# Free-particle spectrum in a restricted kinetically balanced basis

## Statement

Let $\chi_1,\dots,\chi_n$ be linearly independent two-component functions that are square-integrable together with their first derivatives. A spatial function taken with both spins counts twice in $n$. In restricted kinetic balance (RKB) the large component of the Dirac spinor is expanded in the $\chi_\mu$, and the small component in the $n$ functions $\boldsymbol\sigma\cdot\mathbf p\,\chi_\mu/(2mc)$. Here $\boldsymbol\sigma$ denotes the Pauli matrices, $\mathbf p=-i\hbar\nabla$, and $m$ is the electron mass. Define

$$S_{\mu\nu}=\langle\chi_\mu|\chi_\nu\rangle,\qquad T_{\mu\nu}=\frac{1}{2m}\langle\boldsymbol\sigma\cdot\mathbf p\,\chi_\mu|\boldsymbol\sigma\cdot\mathbf p\,\chi_\nu\rangle .$$

Since $(\boldsymbol\sigma\cdot\mathbf p)^2=p^2$, $T$ is the nonrelativistic kinetic-energy matrix. For potential $V=0$, with the rest mass included in $E$, the Dirac equation in this basis is

$$\begin{pmatrix}mc^2S&T\\T&-T/2\end{pmatrix}\begin{pmatrix}\mathbf a^L\\\mathbf a^S\end{pmatrix}=E\begin{pmatrix}S&0\\0&T/(2mc^2)\end{pmatrix}\begin{pmatrix}\mathbf a^L\\\mathbf a^S\end{pmatrix}.\tag{1}$$

**Its $2n$ eigenvalues are**

$$E_{i,\pm}=\pm\sqrt{m^2c^4+2mc^2t_i},\qquad T\mathbf a_i=t_iS\mathbf a_i .\tag{2}$$

Each branch holds $n$ states, and none lies in the gap $-mc^2\le E\le mc^2$.

## The question of response

Numerical values are in atomic units: $\hbar=m=1$, $c=$ 137.036, energies in hartree ($E_\mathrm h$) and exponents in inverse bohr. The reference basis is one spin-up Slater 1s function,

$$\chi_\zeta=(\zeta^3/\pi)^{1/2}e^{-\zeta r},$$

with $\zeta=$ 80, equal to the nuclear charge number $Z$ of Hg. With $V=0$ it gives $t=\zeta^2/2=$ 3200.0 $E_\mathrm h$ and $E_\pm=\pm$21744.7 $E_\mathrm h$. The upper level lies $K=E_+-c^2=$ 2965.8 $E_\mathrm h$ above the gap edge.

How does $E_+-c^2$ respond when one condition is changed and the others are kept?

| Change | Response, in $E_\mathrm h$ |
|---|---|
| 1. Exponent multiplied by 1.1 | rises by 572.8 |
| 2. Speed of light doubled | rises by 168.8 |
| 3. Balanced function with exponent $2\zeta$ added | lowest positive level falls by 1161.4 |
| 4. Small function built from exponent $2\zeta$ | falls by 838.8 |
| 5. Point nucleus switched on | falls by 6400.0 |

In cases 1 to 4 the negative branch is the mirror image of the positive one.

## Proof of the spectrum

Linear independence makes $S$ positive definite. $T$ is positive definite too: a combination of the $\chi_\mu$ with zero kinetic energy has zero gradient, and a square-integrable constant vanishes. Hence there are $n$ eigenvalues $t_i>0$, with eigenvectors that can be chosen to satisfy $\mathbf a_i^\dagger S\mathbf a_j=\delta_{ij}$. Form

$$u_i=\sum_\mu(\mathbf a_i)_\mu\chi_\mu,\qquad w_i=\frac{\boldsymbol\sigma\cdot\mathbf p\,u_i}{\sqrt{2mt_i}} .$$

The $u_i$ are an orthonormal basis of the large-component space. Because $\mathbf a_i^\dagger T\mathbf a_j=t_i\delta_{ij}$, the $w_i$ are an orthonormal basis of the small-component space. The coupling between the two is

$$c\,\langle\boldsymbol\sigma\cdot\mathbf p\,u_i|w_j\rangle=c\sqrt{2mt_i}\,\delta_{ij}.$$

In this basis Eq. (1) separates into $n$ blocks,

$$H_i=\begin{pmatrix}mc^2&c\sqrt{2mt_i}\\c\sqrt{2mt_i}&-mc^2\end{pmatrix}.\tag{3}$$

Each block is traceless, and its square is $m^2c^4+2mc^2t_i$ times the unit matrix. It therefore has one eigenvalue of each sign, as given in Eq. (2), and $t_i>0$ implies $|E_{i,\pm}|>mc^2$. ∎

## Rules for prediction

In atomic units put $\gamma=\sqrt{1+2t/c^2}$. Equation (2) then gives

$$K(t)=c^2(\gamma-1)=\frac{2t}{1+\gamma},\qquad t-K=\frac{K^2}{2c^2},\tag{4}$$

$$\frac{d\ln K}{d\ln t}=\frac12\left(1+\frac1\gamma\right).\tag{5}$$

The slope (5) lies between 1/2 and 1 and decreases as $t$ grows. Integration gives a **scaling rule**: multiplying $t$ by $\lambda$ multiplies $K$ by a factor between $\sqrt\lambda$ and $\lambda$.

For two normalized Slater functions with exponents $\zeta$ and $\eta$, radial integration gives the overlap and the kinetic element

$$s=\frac{8(\zeta\eta)^{3/2}}{(\zeta+\eta)^3},\qquad T_{\zeta\eta}=\frac{\zeta\eta}{2}\,s .\tag{6}$$

For $\eta=2\zeta$, $s=$ 0.8381. The normalized small partner of $\chi_\zeta$ is $w_\zeta=i(\boldsymbol\sigma\cdot\hat{\mathbf r})\chi_\zeta$. Since $(\boldsymbol\sigma\cdot\hat{\mathbf r})^2=1$, it has the same density as $\chi_\zeta$, and $\langle w_\zeta|w_\eta\rangle=s$.

## The five responses

### 1. A larger exponent

*Reasoning.* Multiplying $\zeta$ by $f=$ 1.1 multiplies $t$ by $f^2$, so both levels move away from the gap. By the scaling rule $K$ grows by a factor between 1.1 and 1.21. The slope (5) is largest at the start of the change, where $\gamma=$ 1.158. This tightens the upper bound to $f^{1+1/\gamma}=$ 1.194.

*Calculation.* With $\zeta=$ 88.0, Eq. (4) gives $K=$ 3538.6 $E_\mathrm h$, which is 1.193 times the reference value.

### 2. A larger speed of light

*Reasoning.* The eigenvalue $t$ does not contain $c$. Doubling $c$ lowers $\gamma$, so $K$ rises to a value $K'$ with $K<K'<t$. By Eq. (4) the relativistic deficit $t-K$ is multiplied by $(K'/K)^2/4$. This factor lies between 1/4 and $(t/K)^2/4=$ 0.291.

*Calculation.* The new value is $K'=$ 3134.6 $E_\mathrm h$. The deficit drops from 234.2 to 65.4 $E_\mathrm h$, a factor of 0.279. In the limit $c\to\infty$, $\gamma\to1$ and $K\to t$.

### 3. A second balanced function

*Reasoning.* Adding $\chi_{2\zeta}$ together with its small partner gives, by Eq. (6),

$$S=\begin{pmatrix}1&s\\s&1\end{pmatrix},\qquad T=t\begin{pmatrix}1&2s\\2s&4\end{pmatrix}.$$

Write the eigenvalues as $\lambda_1t<\lambda_2t$. The ratio of the determinants fixes $\lambda_1\lambda_2=4$. The combination $\chi_{2\zeta}-s\chi_\zeta$ has the Rayleigh quotient $qt$, where

$$q=\frac{4-3s^2}{1-s^2}$$

equals 6.359. A Rayleigh quotient cannot exceed the largest eigenvalue, so $\lambda_2\ge q$ and $\lambda_1\le4/q=$ 0.629. The lowest positive level therefore falls, to at most $K(4t/q)=$ 1915 $E_\mathrm h$ above the gap edge, but stays outside the gap. A second level appears at least $K(qt)=$ 14642 $E_\mathrm h$ above the edge.

*Calculation.* The secular equation

$$(1-s^2)\lambda^2-(5-4s^2)\lambda+4(1-s^2)=0$$

has the roots 0.5910 and 6.768. They give $K=$ 1804.4 and 15369.5 $E_\mathrm h$.

### 4. A mismatched small function

*Reasoning.* Keep $\chi_\zeta$ as the large function and replace $w_\zeta$ by $w_\eta$, which gives up the balance premise. The diagonal of Eq. (3) is unchanged, while the coupling $c\zeta$ becomes $c\zeta\langle w_\zeta|w_\eta\rangle=c\zeta s$. Thus $t$ is replaced by $s^2t$:

$$E_\pm=\pm\sqrt{c^4+2c^2s^2t}.$$

For $\eta\ne\zeta$, Eq. (6) gives $0<s<1$. Both levels move toward the gap without entering it, whether the small function is made tighter or more diffuse. For $\eta=2\zeta$ the scaling rule places the factor on $K$ between $s^2=$ 0.702 and $s=$ 0.838.

*Calculation.* The result is $K=$ 2127.0 $E_\mathrm h$, a factor of 0.717. The choice $\eta=\zeta/2$ has the same $s$ and gives the same levels. As $c\to\infty$, $K$ tends to $s^2t$, so the mismatch loses 29.8% of the kinetic energy even in the nonrelativistic limit.

### 5. The nucleus switched on

*Reasoning.* Replace $V=0$ by the potential $V=-Z/r$ of an assumed point nucleus with $Z=$ 80. It does not couple large and small components, and it lowers both diagonal elements of Eq. (3). The functions $\chi_\zeta$ and $w_\zeta$ have the same density, with $\langle1/r\rangle=\zeta$, so both levels fall by $Z\zeta$ and their separation is unchanged:

$$E_\pm=-Z\zeta\pm c\sqrt{c^2+\zeta^2}.\tag{7}$$

At $\zeta=Z$ the shift equals $2t$, which exceeds $K$ and is smaller than the gap width $2c^2$. The upper level must therefore enter the gap.

*Calculation.* The shift is 6400.0 $E_\mathrm h$ downward. The upper level lies 3434.2 $E_\mathrm h$ below $c^2$, inside the gap, and the lower level lies 9365.8 $E_\mathrm h$ below $-c^2$.

The nucleus also reverses the sign of response 1. From Eq. (7), $dE_+/d\zeta=\zeta/\gamma-Z$, which is negative at $\zeta=Z$, and $d^2E_+/d\zeta^2=\gamma^{-3}>0$. For $Z<c$ the level therefore falls with increasing exponent until it reaches its minimum,

$$\zeta_*=\frac{Z}{\sqrt{1-Z^2/c^2}},\qquad E_+(\zeta_*)=c^2\sqrt{1-Z^2/c^2}.$$

Here $\zeta_*=$ 98.53, and the minimum lies 3532.2 $E_\mathrm h$ below $c^2$. The exponent 88.0 is smaller than $\zeta_*$, so the change that raises the free level by 572.8 $E_\mathrm h$ lowers the bound level by 67.2 $E_\mathrm h$.

Only the curve with the nucleus passes through a minimum when $E_+-c^2$ is plotted against $\zeta$; the four curves for $V=0$ rise steadily and stay above the gap edge. The figure shows the reference basis and cases 2 to 5, with the second exponent kept at $2\zeta$ in cases 3 (lowest positive level) and 4, and with $Z=$ 80 held fixed in case 5. The offsets from the reference curve at $\zeta=Z$ are responses 2 to 5, and response 1 is a step to the right along that curve.

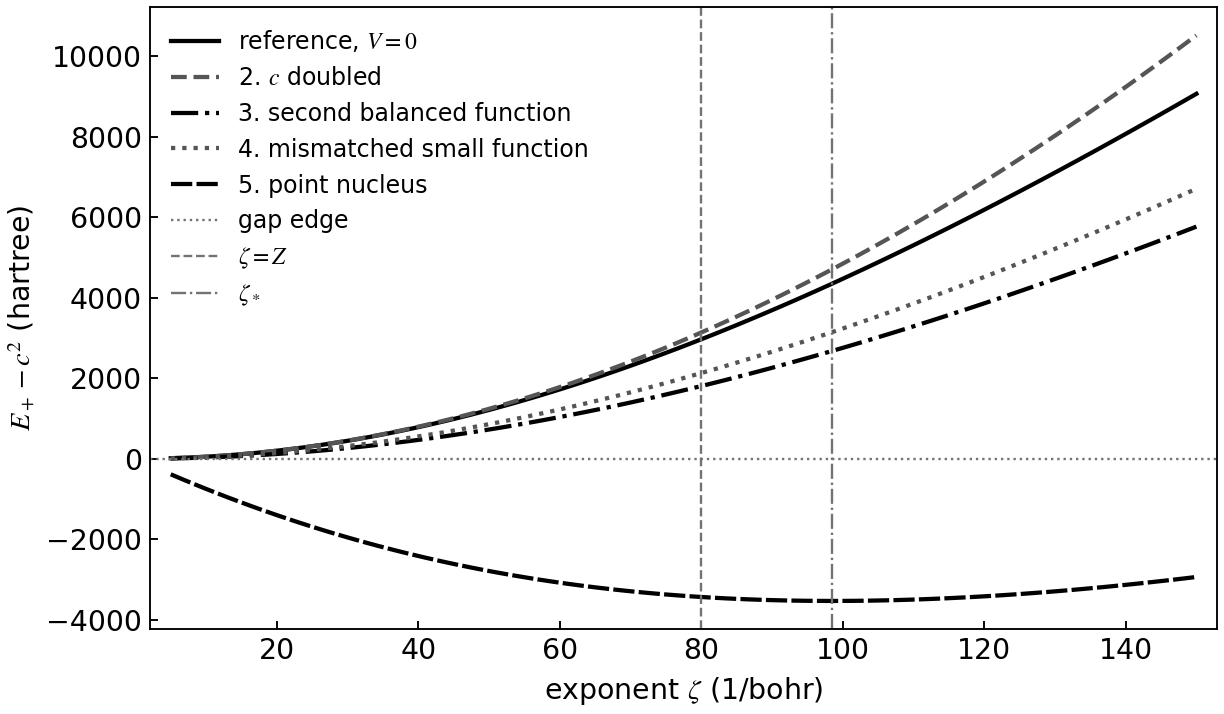

